Dear Marta,

A free electron ionises an atom, in the classical picture used here, when it hands a bound electron at least the ionisation energy. Six problems turn that premise into a cross section, then into a rate coefficient, and finally into ionisation lengths and frequencies for a sputter reactor.

The conventions are these. All motion is classical and non-relativistic. The incident electron has mass $m$, speed $v$ and kinetic energy $E=\tfrac12 mv^2$ in the laboratory. The bound electron is at rest before the collision, and its binding enters through the threshold $U$ alone: during the collision both electrons move as free particles that repel each other. I write

$$C=\frac{e^2}{4\pi\varepsilon_0},$$

so that the repulsion energy at distance $r$ is $C/r$. Energies such as $E$, $U$ and later $T$ are true energies, quoted in eV.

## Problem 1: energy transfer and deflection angle

*In the centre-of-mass frame the collision turns the incident electron's velocity through an angle $\Theta$. What energy $W$ does the struck electron receive in the laboratory?*

**Solution.** The masses are equal, so the centre of mass moves at $v/2$ along the incident direction $\hat{\mathbf x}$. In its frame the two electrons approach with velocities $+\tfrac v2\hat{\mathbf x}$ and $-\tfrac v2\hat{\mathbf x}$. The collision is elastic, so both keep the speed $v/2$ and leave along $+\hat{\mathbf n}$ and $-\hat{\mathbf n}$, where $\hat{\mathbf n}\cdot\hat{\mathbf x}=\cos\Theta$.

Back in the laboratory, the struck electron has velocity $\tfrac v2(\hat{\mathbf x}-\hat{\mathbf n})$. Its squared speed is

$$\frac{v^2}{4}\,(2-2\cos\Theta)=v^2\sin^2\frac{\Theta}{2}.$$

Multiplying by $m/2$ gives

$$W=E\sin^2\frac{\Theta}{2}.$$

A head-on collision, $\Theta=\pi$, transfers the whole energy $E$.

## Problem 2: energy transfer and impact parameter

*The incident electron is aimed to pass the struck one at distance $b$. Find $\Theta$ and $W$ as functions of $b$.*

**Solution.** The relative coordinate moves like one particle of reduced mass $\mu=m/2$ and initial speed $v$, repelled by a fixed centre with force $C/r^2$. Its orbit is symmetric about the line from the centre to the point of closest approach. Let $\varphi$ be the polar angle measured from that line. It runs from $-\varphi_0$ to $\varphi_0$, with $\varphi_0=(\pi-\Theta)/2$.

The relative momentum keeps its magnitude $\mu v$ and turns through $\Theta$. Its change therefore lies along the symmetry line and has magnitude $2\mu v\sin(\Theta/2)$. The same change is the time integral of the force component $C\cos\varphi/r^2$. Conservation of angular momentum, $\mu r^2\dot\varphi=\mu vb$, replaces $dt$ by $r^2d\varphi/(vb)$, and the distance $r$ cancels:

$$2\mu v\sin\frac{\Theta}{2}=\frac{C}{vb}\int_{-\varphi_0}^{\varphi_0}\cos\varphi\,d\varphi=\frac{2C}{vb}\cos\frac{\Theta}{2}.$$

Since $\mu v^2=\tfrac12mv^2=E$,

$$\tan\frac{\Theta}{2}=\frac{b_0}{b},\qquad b_0=\frac{C}{E}.$$

With $\sin^2=\tan^2/(1+\tan^2)$, the result of Problem 1 becomes

$$W(b)=\frac{E}{1+(b/b_0)^2}.$$

The transfer falls steadily as the miss distance grows. No small-angle approximation has entered.

## Problem 3: the Thomson cross section

*Find the cross section for a transfer of at least $U$. Then find how the transfers are distributed, and what share of the freed electrons could themselves ionise another atom with the same threshold.*

**Solution.** For $E<U$ no impact parameter suffices, because $W\le E$. For $E>U$ the condition $W(b)\ge U$ reads

$$b^2\le b_0^2\left(\frac EU-1\right).$$

The qualifying impact parameters fill a disc, whose area is the cross section per bound electron:

$$\boxed{\;\sigma(E)=\pi\left(\frac{e^2}{4\pi\varepsilon_0}\right)^2\frac1E\left(\frac1U-\frac1E\right),\qquad E>U\;}$$

Replace $U$ by a variable transfer $W$ and differentiate. The cross section per unit of transferred energy is

$$\frac{d\sigma}{dW}=\frac{\pi C^2}{E\,W^2},\qquad 0<W\le E.$$

Of the transfer $W$, the struck electron spends $U$ on leaving the atom and keeps $W-U$. It can ionise again if $W-U>U$, that is, if $W>2U$. For $E>2U$ the share of ionising collisions that meet this condition is

$$s(E)=\frac{1/(2U)-1/E}{1/U-1/E}=\frac{E-2U}{2(E-U)}.$$

The numerator $E-2U$ is smaller than $E-U$, so $s$ stays below one half.

## Problem 4: the maximum and its symmetry

*At what energy is $\sigma$ largest, how large is it there, and which pairs of energies share the same cross section?*

**Solution.** The cross section is a quadratic in $1/E$. Completing the square gives

$$\sigma=\pi C^2\left[\frac{1}{4U^2}-\left(\frac1E-\frac1{2U}\right)^2\right].$$

The square vanishes at $E=2U$ and is positive elsewhere, so

$$\sigma_{\max}=\frac{\pi C^2}{4U^2}\quad\text{at}\quad E=2U.$$

At this energy the outermost ionising collision has $W/E=1/2$, hence $\Theta=\pi/2$.

Two energies $E$ and $E'$ give the same $\sigma$ when $1/E$ and $1/E'$ lie equally far on either side of $1/(2U)$:

$$\frac1E+\frac1{E'}=\frac1U,\qquad E'=\frac{UE}{E-U}.$$

For example, $\sigma$ is $8/9$ of its maximum at both $3U/2$ and $3U$, and $5/9$ of it at both $6U/5$ and $6U$. The partner of a high energy lies above threshold by

$$E'-U=\frac{U^2}{E-U},$$

which shrinks as $E$ grows.

## Problem 5: the rate coefficient of a Maxwellian plasma

*An atom has $N$ equivalent electrons, each with threshold $U$, whose cross sections add: $\sigma_{\rm a}=N\sigma$. The free electrons are Maxwellian with temperature $T$ in energy units, and the atoms are at rest. Find the rate coefficient $K=\langle\sigma_{\rm a}v\rangle$ and its sensitivity to $T$.*

**Solution.** The normalised energy distribution is

$$f(E)=\frac{2}{\sqrt\pi}\,T^{-3/2}\sqrt E\,e^{-E/T}.$$

With $v=\sqrt{2E/m}$, the average becomes

$$K=\sqrt{\frac{8}{\pi m}}\,T^{-3/2}\int_U^\infty E\,\sigma_{\rm a}(E)\,e^{-E/T}\,dE.$$

The factor $E$ cancels the prefactor $1/E$ of the cross section. Set $a=U/T$ and $E_1(a)=\int_a^\infty e^{-x}dx/x$. Then

$$K=N\pi C^2\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\,g(a),\qquad g(a)=\frac{e^{-a}}{a}-E_1(a).$$

Written as one integral and integrated by parts, $g$ is

$$g(a)=\int_a^\infty\left(\frac1a-\frac1x\right)e^{-x}dx=\int_a^\infty\frac{e^{-x}}{x^2}\,dx,$$

because the boundary terms vanish at both ends. Hence $g'(a)=-e^{-a}/a^2$. Since $a\propto1/T$ at fixed $U$, the logarithmic sensitivity is

$$\frac{d\ln K}{d\ln T}=\frac{e^{-a}}{a\,g(a)}-\frac32.$$

In the last integral $1/x^2<1/a^2$ for $x>a$, so $g(a)<e^{-a}/a^2$. The sensitivity therefore exceeds $U/T-3/2$, and this lower bound rises as the electrons get colder.

## Problem 6: argon process gas in a sputter reactor

*A sputter reactor holds argon process gas at 0.5 Pa and 400 K. Secondary electrons leave the target at rest and fall through a collisionless cathode sheath of 400 V. The substrate is 10 cm from the target. Represent each gas atom by a model atom with an assumed ionisation energy $U=$ 16 eV and an assumed number $N=$ 6 of equivalent electrons. Take an assumed bulk electron temperature $T=$ 3 eV. How far does a fast secondary travel before it ionises, and how does its ionisation frequency compare with that of a bulk electron?*

**Solution.** The numbers below belong to this model atom, not to measured argon.

*Gas density.* The ideal-gas law gives

$$n=\frac{p}{k_BT_{\rm g}},$$

which is 9.05 × 10¹⁹ m$^{-3}$.

*Cross sections.* The maximum of $\sigma_{\rm a}$ lies at $2U=$ 32 eV and equals 3.82 × 10⁻²⁰ m$^2$. A secondary electron enters the plasma with $E=$ 400 eV, where

$$\sigma_{\rm a}(E)=N\pi C^2\,\frac1E\left(\frac1U-\frac1E\right)$$

is 5.86 × 10⁻²¹ m$^2$, a fraction 0.154 of the maximum. By the pairing rule of Problem 4, an electron of 16.7 eV has the same cross section. That energy is 0.667 eV above threshold.

The pairing rule matches the secondary electron with a partner on the other side of the maximum, and the figure marks both on the curve of $\sigma_{\rm a}(E)$ for the model atom with $U=$ 16 eV and $N=$ 6. The cross section climbs steeply from threshold to its maximum and then falls slowly on the logarithmic energy axis. The partner sits at the foot of the steep rise, the secondary far out on the slow decline.

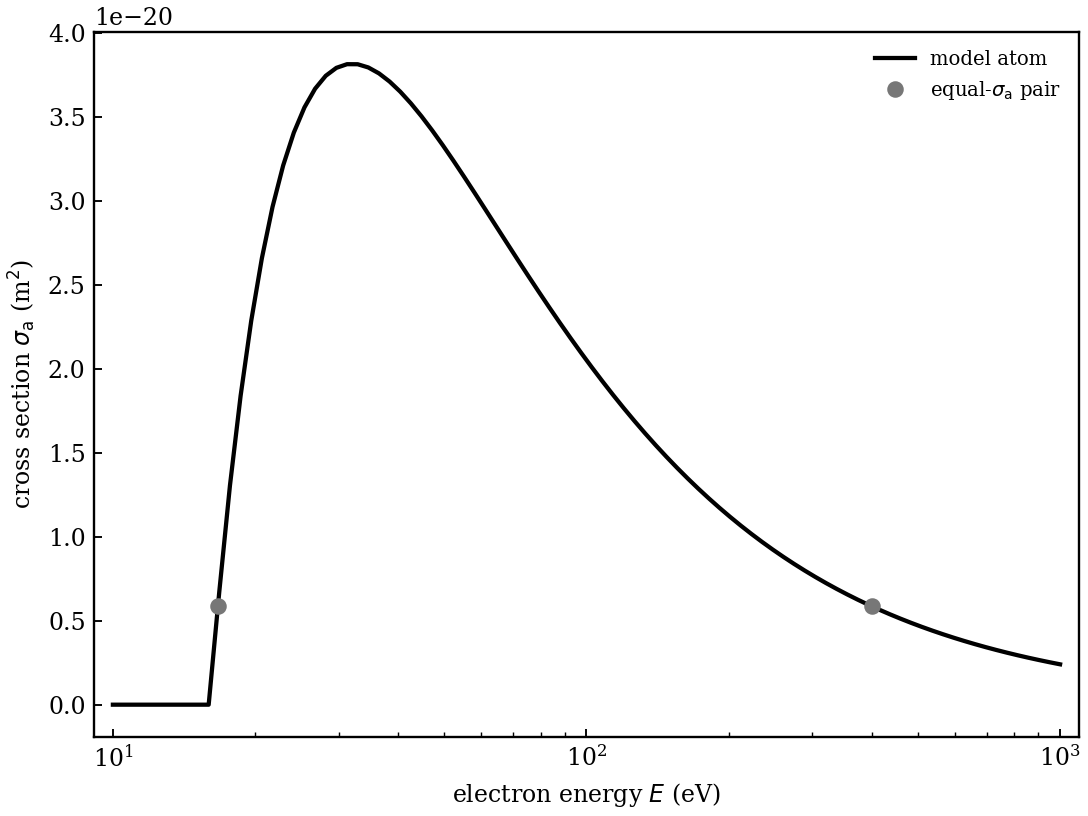

*Ionisation length.* At constant energy the mean path to an ionising collision is

$$\lambda=\frac{1}{n\,\sigma_{\rm a}(E)},$$

or 1.88 m. This is 18.8 times the distance to the substrate. On a straight crossing at constant energy, the probability of at least one ionising collision is

$$P=1-e^{-d/\lambda},$$

which is 5.17 %. At fixed gas density and electron energy, a longer path raises this probability.

*Offspring.* Among the electrons freed by such a secondary, the share $s(E)$ from Problem 3 that could ionise again is 47.9 %.

*Bulk electrons.* Here $a=U/T=$ 5.33, and Problem 5 gives $K=$ 6.41 × 10⁻¹⁶ m$^3$/s. The ionisation frequency per bulk electron is $nK=$ 5.81 × 10⁴ s$^{-1}$. The logarithmic sensitivity is 5.60: to first order, a temperature reading that is one per cent high makes the calculated frequency 5.60 per cent high.

*Comparison.* The secondary moves at $v=\sqrt{2E/m}=$ 1.19 × 10⁷ m/s and ionises with frequency $n\sigma_{\rm a}v=$ 6.30 × 10⁶ s$^{-1}$. One such electron produces ions as fast as 108 bulk electrons. The two populations contribute equally when the density of fast electrons, divided by that of bulk electrons, is

$$\frac{n_{\rm fast}}{n_{\rm bulk}}=\frac{K}{\sigma_{\rm a}(E)\,v},$$

which equals 0.00922. Pressure cancels from this ratio. For your reactor model, this means that the balance between the two sources depends on the electron energies and densities, while the gas density sets their common scale.

Yours,
Jonas